# Steady Kalman gain for a drifting etch rate

A process state $x_k$, such as the etch rate in time interval $k$, drifts as a random walk and is read once per interval:

$$x_k = x_{k-1} + w_k,\qquad y_k = x_k + v_k .$$

The following premises and symbols hold throughout.

- The increments $w_k$ have mean zero and variance $q>0$. The measurement errors $v_k$ have mean zero and variance $r>0$.
- All $w_k$ and $v_k$ are mutually uncorrelated, and they are uncorrelated with the initial state.
- $\hat x_k$ is the updated estimate, formed after $y_k$ has been read. Its error is $e_k=\hat x_k-x_k$, with variance $P_k$.
- The drift ratio is $\rho=q/r$, a pure number.

## Problem 1: Blending a prediction with a reading

Before $y_k$ arrives, the state is predicted by the previous estimate, $\hat x_{k-1}$. The update moves this prediction by a fraction $K_k$ of the surprise:

$$\hat x_k=\hat x_{k-1}+K_k\,(y_k-\hat x_{k-1}).$$

Find the variance $M_k$ of the prediction error, the gain that minimises $P_k$, and the minimum itself.

### Solution

The prediction error is $\hat x_{k-1}-x_k=e_{k-1}-w_k$. Its two terms are uncorrelated, because $e_{k-1}$ depends on the initial state and on earlier increments and measurement errors. Hence

$$M_k=P_{k-1}+q .$$

Inserting $y_k=x_k+v_k$ into the update and subtracting $x_k$ gives

$$e_k=(1-K_k)(e_{k-1}-w_k)+K_k v_k .$$

The two terms are again uncorrelated, so

$$P_k=(1-K_k)^2M_k+K_k^2\,r .$$

Completing the square in $K_k$ yields

$$P_k=(M_k+r)\left(K_k-\frac{M_k}{M_k+r}\right)^2+\frac{M_k r}{M_k+r}.$$

The square vanishes at the best gain, which leaves

$$K_k=\frac{M_k}{M_k+r},\qquad P_k=\frac{M_k r}{M_k+r}=K_k\,r .$$

The updated variance is thus the gain times the measurement variance at every step, before any steady state is reached.

## Problem 2: The steady gain

Turn the result of Problem 1 into a recursion for the gain alone. Find its steady value $K$, and show how $K$ depends on $\rho$.

### Solution

With $P_{k-1}=K_{k-1}r$, the prediction variance is $M_k=r(K_{k-1}+\rho)$. The factor $r$ cancels from the gain:

$$K_k=\frac{K_{k-1}+\rho}{K_{k-1}+\rho+1}.$$

A steady gain satisfies $K(K+\rho+1)=K+\rho$, or

$$K^2+\rho K-\rho=0 .$$

The product of the roots is $-\rho<0$, so one root is positive and the other negative. The left side equals $-\rho$ at $K=0$ and $1$ at $K=1$, so the positive root lies between 0 and 1. A variance $P=Kr$ cannot be negative, which selects

$$\boxed{K=\frac{-\rho+\sqrt{\rho^2+4\rho}}{2},\qquad P=K\,r}$$

Multiplying numerator and denominator by $\rho+\sqrt{\rho^2+4\rho}$ gives the equivalent form

$$K=\frac{2}{1+\sqrt{1+4/\rho}} .$$

This form shows that $K$ rises with $\rho$. It tends to 1 as $\rho\to\infty$, where the filter follows each reading. As $\rho\to0$, $K/\sqrt\rho\to1$, so that $P/\sqrt{qr}\to1$.

The variance of the prediction for the next interval is larger than $P$ by one increment:

$$M=Kr+q=\frac{Kr}{1-K}.$$

The last equality follows from $K=M/(M+r)$.

## Problem 3: How the gain settles

The filter is started from its first reading, $\hat x_1=y_1$. Find $K_k$ for every $k\ge1$, and show that it converges to $K$.

### Solution

The first error is $v_1$, so $P_1=r$ and $K_1=1$. The negative root of the quadratic is $-(K+\rho)$, since the roots sum to $-\rho$. Define the ratio of distances to the two roots,

$$u_k=\frac{K_k-K}{K_k+K+\rho}.$$

Both roots are fixed points of the recursion. For any fixed point $a$,

$$K_k-a=\frac{K_{k-1}-a}{(K_{k-1}+\rho+1)(a+\rho+1)} .$$

Take this relation for $a=K$ and divide it by the one for $a=-(K+\rho)$. The common factor cancels:

$$u_k=\frac{1-K}{K+\rho+1}\,u_{k-1}=(1-K)^2u_{k-1}.$$

The last step uses $1-K=1/(K+\rho+1)$, which is the steady recursion subtracted from 1. The same relation gives the starting value

$$u_1=\frac{1-K}{1+K+\rho}=(1-K)^2,$$

and therefore $u_k=(1-K)^{2k}$.

Solving the definition of $u_k$ for $K_k$, and using $K+\rho=K/(1-K)$ from the quadratic, gives

$$K_k=K\,\frac{1+(1-K)^{2k-1}}{1-(1-K)^{2k}} .$$

Since $0<1-K<1$, both powers vanish as $k\to\infty$ and $K_k\to K$. The numerator falls and the denominator rises with $k$, so the gain decreases toward its steady value.

## Problem 4: A fixed gain chosen freely

A controller uses one constant gain $g$, with $0<g<2$, in every interval. Find the steady error variance $V(g)$, and show that its minimum lies at the gain of Problem 2.

### Solution

The error equation of Problem 1 with constant gain reads

$$e_k=(1-g)(e_{k-1}-w_k)+g v_k .$$

Its variance obeys

$$P_k=(1-g)^2P_{k-1}+(1-g)^2q+g^2r .$$

Because $(1-g)^2<1$, the variance converges. Setting $P_k=P_{k-1}=V$ and using $1-(1-g)^2=g(2-g)$ gives

$$V(g)=\frac{(1-g)^2q+g^2r}{g(2-g)} .$$

Differentiation and collection of terms give

$$\frac{dV}{dg}=\frac{2\left[r g^2-q(1-g)\right]}{g^2(2-g)^2}.$$

The bracket increases with $g$. It tends to $-q$ as $g\to0$ and equals $r$ at $g=1$, so it changes sign once, from negative to positive. The minimum therefore satisfies $g^2+\rho g-\rho=0$, the quadratic of Problem 2. Hence $g=K$.

At this point $q(1-K)=rK^2$, and the numerator of $V$ becomes

$$(1-K)rK^2+K^2r=rK^2(2-K).$$

Division by $K(2-K)$ returns $V(K)=Kr$. This route confirms both parts of the boxed result without using the gain recursion.

## Problem 5: Noise of an optical etch-rate reading

A transparent SiO$_2$ film of thickness $d$ and known refractive index $n$ is monitored at normal incidence with light of vacuum wavelength $\lambda_0$. Each interval has its own phase reading at its start and another at its end, a time $\tau$ apart. The etch rate is constant within an interval and changes between intervals. The phase errors are uncorrelated, with mean zero and standard deviation $\sigma_\phi$ in radians. Find the rate reading $y$ and its variance $r$.

### Solution

Light crossing the film twice travels an optical path $2nd$, which corresponds to the phase

$$\phi=\frac{4\pi n d}{\lambda_0}.$$

Etching reduces $d$ and hence $\phi$. Let $\delta=\phi_\text{start}-\phi_\text{end}$ be the accumulated phase decrease. The thickness removed is $\lambda_0\delta/(4\pi n)$, so the rate reading, positive for etching, is

$$y=\frac{\lambda_0\,\delta}{4\pi n\tau}.$$

The difference of two uncorrelated phase readings has error variance $2\sigma_\phi^2$. Therefore

$$r=2\left(\frac{\lambda_0\sigma_\phi}{4\pi n\tau}\right)^2 .$$

Separate phase readings for each interval keep the errors $v_k$ uncorrelated between intervals, as the filter requires.

## Problem 6: Tracking SiO$_2$ etch-rate drift

A model etch monitor uses $\lambda_0=$ 633 nm and $\tau=$ 5 s. The assumed film index is 1.46, the assumed phase noise is $\sigma_\phi=$ 0.02 rad, and the assumed standard deviation of the rate increment is $\sqrt q=$ 0.05 nm/s per interval.

1. Find the steady gain and the standard deviation of the updated rate.
2. In steady operation the predicted rate is 5.0 nm/s, and the next interval gives a phase decrease of 0.75 rad. Update the rate.
3. Find the standard deviation of the predicted etch depth for the following interval.
4. Describe the start-up from a first reading.
5. Compare the steady gain with a fixed gain of 0.5.

### Solution

**1. Steady gain.** Problem 5 gives $\sqrt r=$ 0.195 nm/s. The drift ratio is $\rho=q/r=$ 0.0656, and the boxed formula yields

$K=$ 0.225.

The updated rate has standard deviation $\sqrt{Kr}=$ 0.0927 nm/s. Filtering multiplies the standard deviation of a single reading by $\sqrt K=$ 0.475.

**2. Update.** The phase decrease corresponds to a reading $y=$ 5.175 nm/s. The surprise is 0.175 nm/s, and the filter accepts the fraction $K$ of it. The updated rate is 5.040 nm/s, which is also the prediction for the next interval.

**3. Predicted depth.** The depth etched in the next interval is $\tau x_{k+1}$. Its prediction error has standard deviation $\tau\sqrt{Kr+q}=$ 0.527 nm. The added $q$ accounts for the rate change that occurs before that interval.

**4. Start-up.** The formula of Problem 3 gives the following gains and standard deviations of the updated rate.

| Interval $k$ | Gain $K_k$ | $\sqrt{K_k r}$ in nm/s |
|---|---|---|
| 1 | 1 | 0.195 |
| 2 | 0.516 | 0.140 |
| 3 | 0.368 | 0.118 |
| 5 | 0.269 | 0.101 |
| 10 | 0.229 | 0.0933 |
| steady | 0.225 | 0.0927 |

At the tenth interval the gain exceeds its steady value by 1.4 percent.

**5. Another fixed gain.** With $g=$ 0.5, Problem 4 gives a steady standard deviation $\sqrt{V(g)}=$ 0.116 nm/s. This is 25.5 percent above the value at the steady Kalman gain. The larger gain follows the drift more closely but passes more measurement noise into the estimate, and for this model the sum of the two contributions is higher.

Which fixed gain best balances drift against measurement noise? The figure shows the steady error variance $V(g)$ and its two contributions against $g$, with $\sqrt q=$ 0.05 nm/s and $\sqrt r=$ 0.195 nm/s held fixed. The drift part falls with $g$ while the noise part rises, and their sum has its minimum at the marked steady Kalman gain, $K=$ 0.225.

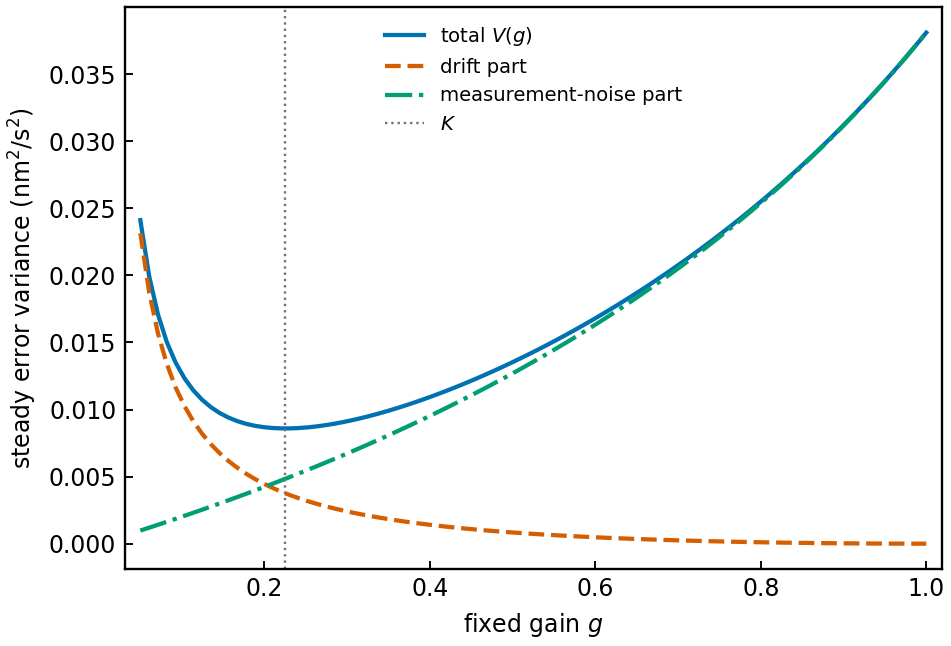

